# Halide–oxyhalide crossover in X₂–O₂ gas, and why the solid drops out

**Claim to be derived.** A metal M leaves a solid as a halide vapour $\mathrm{MX}_n$ and as an oxyhalide vapour $\mathrm{MO}_a\mathrm{X}_{n-2a}$. The two vapour pressures are equal on one line in the plane of halogen and oxygen pressure. That line is fixed by the gas reaction

$$\mathrm{MX}_n+\tfrac a2\,\mathrm{O}_2=\mathrm{MO}_a\mathrm{X}_{n-2a}+a\,\mathrm{X}_2 ,$$

and it is the same for every condensed phase that supplies the metal. The halogen balance is $n=(n-2a)+2a$, and the oxygen balance is $a=a$.

## 1. Premises and conventions

I work with these premises:

1. The temperature $T$ is uniform, and the gas is ideal. Each gas species $i$ has the molar chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$, with $p^\circ=$ 10⁵ Pa.
2. Both vapours are in equilibrium with the same condensed phase and with the same X₂ and O₂.
3. $a>0$ and $n>2a$. Both vapours are monomers with one metal atom per molecule.

Subscripts h, o, X and O stand for the halide vapour, the oxyhalide vapour, molecular X₂ and molecular O₂. The reduced pressures are

$$u=\frac{p_\mathrm h}{p^\circ},\qquad v=\frac{p_\mathrm o}{p^\circ},\qquad x=\frac{p(\mathrm X_2)}{p^\circ},\qquad y=\frac{p(\mathrm O_2)}{p^\circ}.$$

These are the pressures in the equilibrated gas. An inlet pressure may differ from them, because the reactions consume and release gas.

The dimensionless constant of the gas reaction is

$$K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right),\qquad \Delta G^\circ=\mu_\mathrm o^\circ+a\mu_\mathrm X^\circ-\mu_\mathrm h^\circ-\tfrac a2\mu_\mathrm O^\circ .$$

## 2. Both vapour pressures over a general solid

I write the condensed phase per metal atom as $\mathrm{MO}_b\mathrm{X}_c\mathrm{Q}_q$. Here Q is a further element, such as silicon in a silicide or nitrogen in a nitride. The pure metal has $b=c=q=0$. The chemical potential of this formula unit is $\mu_\mathrm s$, taken at the actual temperature, pressure and composition of the phase. The element Q has the chemical potential $\mu_\mathrm Q$, whatever form it leaves in.

The two volatilisation reactions are

$$\mathrm{MO}_b\mathrm{X}_c\mathrm{Q}_q+\tfrac{n-c}{2}\mathrm X_2=\mathrm{MX}_n+\tfrac b2\mathrm O_2+q\,\mathrm Q,$$

$$\mathrm{MO}_b\mathrm{X}_c\mathrm{Q}_q+\tfrac{n-2a-c}{2}\mathrm X_2=\mathrm{MO}_a\mathrm{X}_{n-2a}+\tfrac{b-a}{2}\mathrm O_2+q\,\mathrm Q .$$

A negative coefficient means that the species stands on the other side. At equilibrium the chemical potentials balance in each reaction:

$$\mu_\mathrm s+\tfrac{n-c}{2}\mu_\mathrm X=\mu_\mathrm h+\tfrac b2\mu_\mathrm O+q\mu_\mathrm Q, \tag{1}$$

$$\mu_\mathrm s+\tfrac{n-2a-c}{2}\mu_\mathrm X=\mu_\mathrm o+\tfrac{b-a}{2}\mu_\mathrm O+q\mu_\mathrm Q. \tag{2}$$

I insert the ideal-gas potentials into (1) and solve for $\ln u$. This gives

$$u=K_\mathrm s\,x^{(n-c)/2}\,y^{-b/2}, \tag{3}$$

$$RT\ln K_\mathrm s=\mu_\mathrm s-q\mu_\mathrm Q+\tfrac{n-c}{2}\mu_\mathrm X^\circ-\mu_\mathrm h^\circ-\tfrac b2\mu_\mathrm O^\circ .$$

The same step on (2) gives

$$v=K_\mathrm s'\,x^{(n-2a-c)/2}\,y^{(a-b)/2}, \tag{4}$$

$$RT\ln K_\mathrm s'=\mu_\mathrm s-q\mu_\mathrm Q+\tfrac{n-2a-c}{2}\mu_\mathrm X^\circ-\mu_\mathrm o^\circ-\tfrac{b-a}{2}\mu_\mathrm O^\circ .$$

The solid enters through the factors $K_\mathrm s$ and $K_\mathrm s'$ and through $b$ and $c$ in the exponents. I subtract the logarithms of the two factors:

$$RT\ln\frac{K_\mathrm s'}{K_\mathrm s}=-a\mu_\mathrm X^\circ-\mu_\mathrm o^\circ+\mu_\mathrm h^\circ+\tfrac a2\mu_\mathrm O^\circ=-\Delta G^\circ .$$

So $K_\mathrm s'=K\,K_\mathrm s$. The potentials $\mu_\mathrm s$ and $\mu_\mathrm Q$ have cancelled, and so have the composition indexes $b$, $c$ and $q$.

## 3. The ratio and the crossover

I divide (4) by (3). The exponent of $x$ is $(n-2a-c)/2-(n-c)/2=-a$. The exponent of $y$ is $(a-b)/2+b/2=a/2$. Hence

$$\boxed{\frac{p_\mathrm o}{p_\mathrm h}=\frac vu=K\,\frac{y^{a/2}}{x^{a}}} \tag{5}$$

The vapour pressures are equal when $x^a=K\,y^{a/2}$. Both sides are positive, so I may take the $a$-th root:

$$\frac{x}{y^{1/2}}=K^{1/a}. \tag{6}$$

In terms of the pressures themselves,

$$\boxed{\frac{p(\mathrm X_2)}{p(\mathrm O_2)^{1/2}}=K^{1/a}\,(p^\circ)^{1/2}} \tag{7}$$

The factor $(p^\circ)^{1/2}$ belongs to the dimensionless $K$. If I define the constant with pressures instead,

$$K_p=\frac{p_\mathrm o\,p(\mathrm X_2)^a}{p_\mathrm h\,p(\mathrm O_2)^{a/2}}=K\,(p^\circ)^{a/2},$$

then the right side of (7) is $K_p^{1/a}$ with no further factor.

With $\rho=x/y^{1/2}$ and $\rho_*=K^{1/a}$, equation (5) becomes

$$\frac{p_\mathrm o}{p_\mathrm h}=\left(\frac{\rho_*}{\rho}\right)^{a}. \tag{8}$$

The right side falls strictly with $\rho$, so there is one crossover at each temperature. For $\rho>\rho_*$ the halide has the larger pressure. For $\rho<\rho_*$ the oxyhalide does. On axes $\log y$ and $\log x$ the boundary is a straight line of slope $1/2$, whatever the value of $a$.

The subtraction did not use the stability of the solid against conversion into another phase. It used one value of $\mu_\mathrm s-q\mu_\mathrm Q$ in both balances. A solid solution whose composition shifts with the gas changes $K_\mathrm s$, and the change cancels in the same way.

## 4. What the solid still decides

The solid sets the height at which the two pressures meet. I put $x=K^{1/a}y^{1/2}$ into (3):

$$u_*=v_*=K_\mathrm s\,K^{(n-c)/(2a)}\,y^{(n-c-2b)/4}. \tag{9}$$

For $\mathrm{MoF_6}$ and $\mathrm{MoOF_4}$ I have $n=6$ and $a=1$. With $\mu_\mathrm s$ constant at fixed $T$, equations (3), (4) and (9) give these dependences:

| Supply | $b$ | $p(\mathrm{MoF_6})$ | $p(\mathrm{MoOF_4})$ | Common pressure on the crossover line |
|---|---|---|---|---|
| $\mathrm{Mo}$ | 0 | $x^3$ | $x^2y^{1/2}$ | $y^{3/2}$ |
| $\mathrm{MoO_2}$ | 2 | $x^3y^{-1}$ | $x^2y^{-1/2}$ | $y^{1/2}$ |
| $\mathrm{MoO_3}$ | 3 | $x^3y^{-3/2}$ | $x^2y^{-1}$ | independent of $y$ |

In each row the fourth column divided by the third is $y^{1/2}/x$, as (5) requires for $a=1$. The silicide $\mathrm{MoSi_2}$ follows the first row if $\mu_\mathrm{Si}$ is held constant. If $\mu_\mathrm{Si}$ varies with the gas, both pressures acquire the same extra factor, and their ratio stays as it was.

## 5. The same result with no solid present

The cancellation suggests that I should be able to reach (5) from the gas alone. I take a vessel of fixed volume at temperature $T$, with $N$ moles of metal atoms shared between the two vapours. X₂ and O₂ are exchanged with reservoirs that hold $x$ and $y$. A fraction $f$ of the metal is oxyhalide.

Each vapour molecule carries one metal atom, so the sum $u+v=t$ is fixed, with $v=ft$ and $u=(1-f)t$. The potential that is least at equilibrium is the Helmholtz energy minus the reservoir terms for X₂ and O₂. For an ideal gas, each mole contributes $\mu_i-RT$ to the Helmholtz energy. One mole of halide holds $n/2$ moles of X₂. One mole of oxyhalide holds $(n-2a)/2$ moles of X₂ and $a/2$ moles of O₂. The metal-bearing part of the potential is therefore

$$\Omega=N(1-f)\left[\mu_\mathrm h-RT-\tfrac n2\mu_\mathrm X\right]+Nf\left[\mu_\mathrm o-RT-\tfrac{n-2a}{2}\mu_\mathrm X-\tfrac a2\mu_\mathrm O\right].$$

The terms in $\ln t$ and $-RT$ add up to constants. The standard potentials that multiply $f$ combine to $\Delta G^\circ=-RT\ln K$. What remains is

$$\frac{\Omega}{NRT}=\text{const}+f\ln f+(1-f)\ln(1-f)-f\ln\!\left(K\frac{y^{a/2}}{x^a}\right).$$

Setting the derivative to zero gives

$$\ln\frac{f}{1-f}=\ln\!\left(K\frac{y^{a/2}}{x^a}\right).$$

The second derivative is $1/f+1/(1-f)>0$, so this is the minimum. Since $f/(1-f)=v/u$, this is (5) again. The crossover therefore also holds in gas that has left the solid, as long as the exchange reaction stays in equilibrium.

From (8), the oxyhalide share of the two vapours is

$$f=\frac{1}{1+(\rho/\rho_*)^a}. \tag{10}$$

To take $f$ from $1-\varepsilon$ down to $\varepsilon$, with $0<\varepsilon<1/2$, I must raise $\rho$ by the factor $[(1-\varepsilon)/\varepsilon]^{2/a}$. For $a=1$ and $\varepsilon=1/10$ this factor is 81.

## 6. Total pressure, temperature and halogen atoms

**Total pressure.** Let the equilibrated gas have fixed mole fractions $z_\mathrm X$ of X₂ and $z_\mathrm O$ of O₂ at total pressure $P$. Then $x=z_\mathrm XP/p^\circ$ and $y=z_\mathrm OP/p^\circ$, so

$$\rho=\frac{z_\mathrm X}{z_\mathrm O^{1/2}}\left(\frac{P}{p^\circ}\right)^{1/2}.$$

Setting $\rho=K^{1/a}$ gives the crossover pressure

$$P_*=p^\circ K^{2/a}\,\frac{z_\mathrm O}{z_\mathrm X^2}. \tag{11}$$

Below $P_*$ the oxyhalide has the larger pressure, since $\rho$ falls with $P$. The direction follows from the stoichiometry: the reaction turns $1+a/2$ moles of gas into $1+a$ moles.

**Temperature.** The Gibbs–Helmholtz relation $\mathrm d(\Delta G^\circ/T)/\mathrm dT=-\Delta H^\circ/T^2$ gives

$$\frac{\mathrm d\ln\rho_*}{\mathrm dT}=\frac{\Delta H^\circ}{aRT^2}. \tag{12}$$

If the gas reaction is endothermic, heating raises $\rho_*$ and widens the oxyhalide field.

**Halogen atoms.** The pressure in (7) is that of molecular X₂. If the gas also holds atoms in equilibrium through $\mathrm X_2=2\mathrm X$, with

$$K_\mathrm d=\frac{p(\mathrm X)^2}{p(\mathrm X_2)\,p^\circ},$$

then the crossover can be stated through the atom pressure. I insert $x=K^{1/a}y^{1/2}$ and take the root:

$$\frac{p_*(\mathrm X)}{p^\circ}=\left(K_\mathrm dK^{1/a}\right)^{1/2}y^{1/4}. \tag{13}$$

At fixed oxygen pressure, (8) then reads $p_\mathrm o/p_\mathrm h=[p_*(\mathrm X)/p(\mathrm X)]^{2a}$, because $p(\mathrm X_2)$ is proportional to $p(\mathrm X)^2$.

## 7. Illustration: MoF₆ and MoOF₄ in fluorine–oxygen gas

The gas reaction is

$$\mathrm{MoF_6}+\tfrac12\mathrm O_2=\mathrm{MoOF_4}+\mathrm F_2,\qquad a=1 .$$

I use a model with this stoichiometry. Its reaction enthalpy is assumed to be 300 kJ/mol and its reaction entropy is assumed to be 80 J/(mol K). For $\mathrm F_2=2\mathrm F$ I assume 160 kJ/mol and 120 J/(mol K). All four are taken as independent of temperature. The results below belong to this model.

**Crossover.** At 1000 K the constant is

$$K=\exp\!\left(-\frac{\Delta H^\circ-T\Delta S^\circ}{RT}\right),$$

which comes to 3.23 × 10⁻¹². For an O₂ pressure of 10 Pa, equation (7) puts the crossover at a molecular fluorine pressure

$$p_*(\mathrm F_2)=K\,[\,p(\mathrm O_2)\,p^\circ\,]^{1/2},$$

which is 3.23 × 10⁻⁹ Pa.

The dissociation constant, from the same exponential form, is 0.00814. Equation (13) then gives an atomic fluorine pressure of 0.00162 Pa at the crossover. This is larger than the molecular pressure. In this gas an account of total fluorine must therefore include the atoms before (7) is applied.

**A gas on one side of the line.** I keep the O₂ pressure and take an atomic fluorine pressure of 0.01 Pa. The molecular pressure is $p(\mathrm F)^2/(K_\mathrm dp^\circ)$, or 1.23 × 10⁻⁷ Pa. Equation (8) gives

$$\frac{p(\mathrm{MoOF_4})}{p(\mathrm{MoF_6})}=\frac{p_*(\mathrm F_2)}{p(\mathrm F_2)},$$

which is 0.0263. The hexafluoride has the larger pressure of the two.

**Heating.** Integrating (12) from 1000 K to 1200 K at constant reaction enthalpy multiplies the crossover fluorine pressure $p_*(\mathrm F_2)$ by 409, at the same O₂ pressure.

Two parallel lines of slope 1/2 divide the plane of oxygen and molecular fluorine pressure, each with $\mathrm{MoF_6}$ at the larger pressure above it and $\mathrm{MoOF_4}$ below, and the line for 1200 K lies higher than the one for 1000 K. They are the crossover pressures $p_*(\mathrm F_2)$ of the model, with the reaction enthalpy held at 300 kJ/mol and the reaction entropy at 80 J/(mol K). The point marks the gas with 0.01 Pa of atomic fluorine at 1000 K, which lies on the hexafluoride side of the line for that temperature.

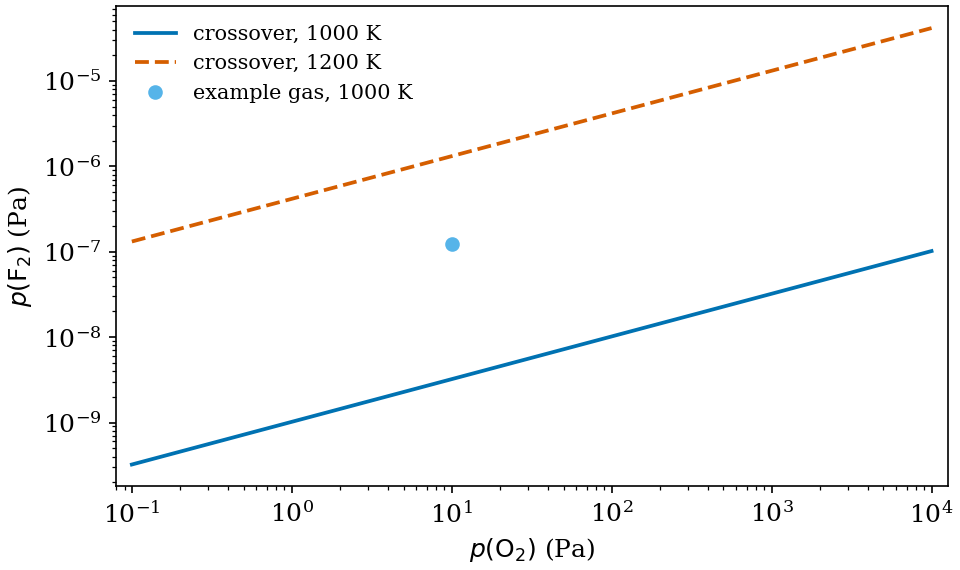

None of these numbers required a choice between $\mathrm{Mo}$, $\mathrm{MoO_2}$, $\mathrm{MoO_3}$ and $\mathrm{MoSi_2}$ as the supply. All four have $c=0$, so that choice enters through $K_\mathrm s\,y^{-b/2}$, which multiplies both vapour pressures and leaves their ratio unchanged.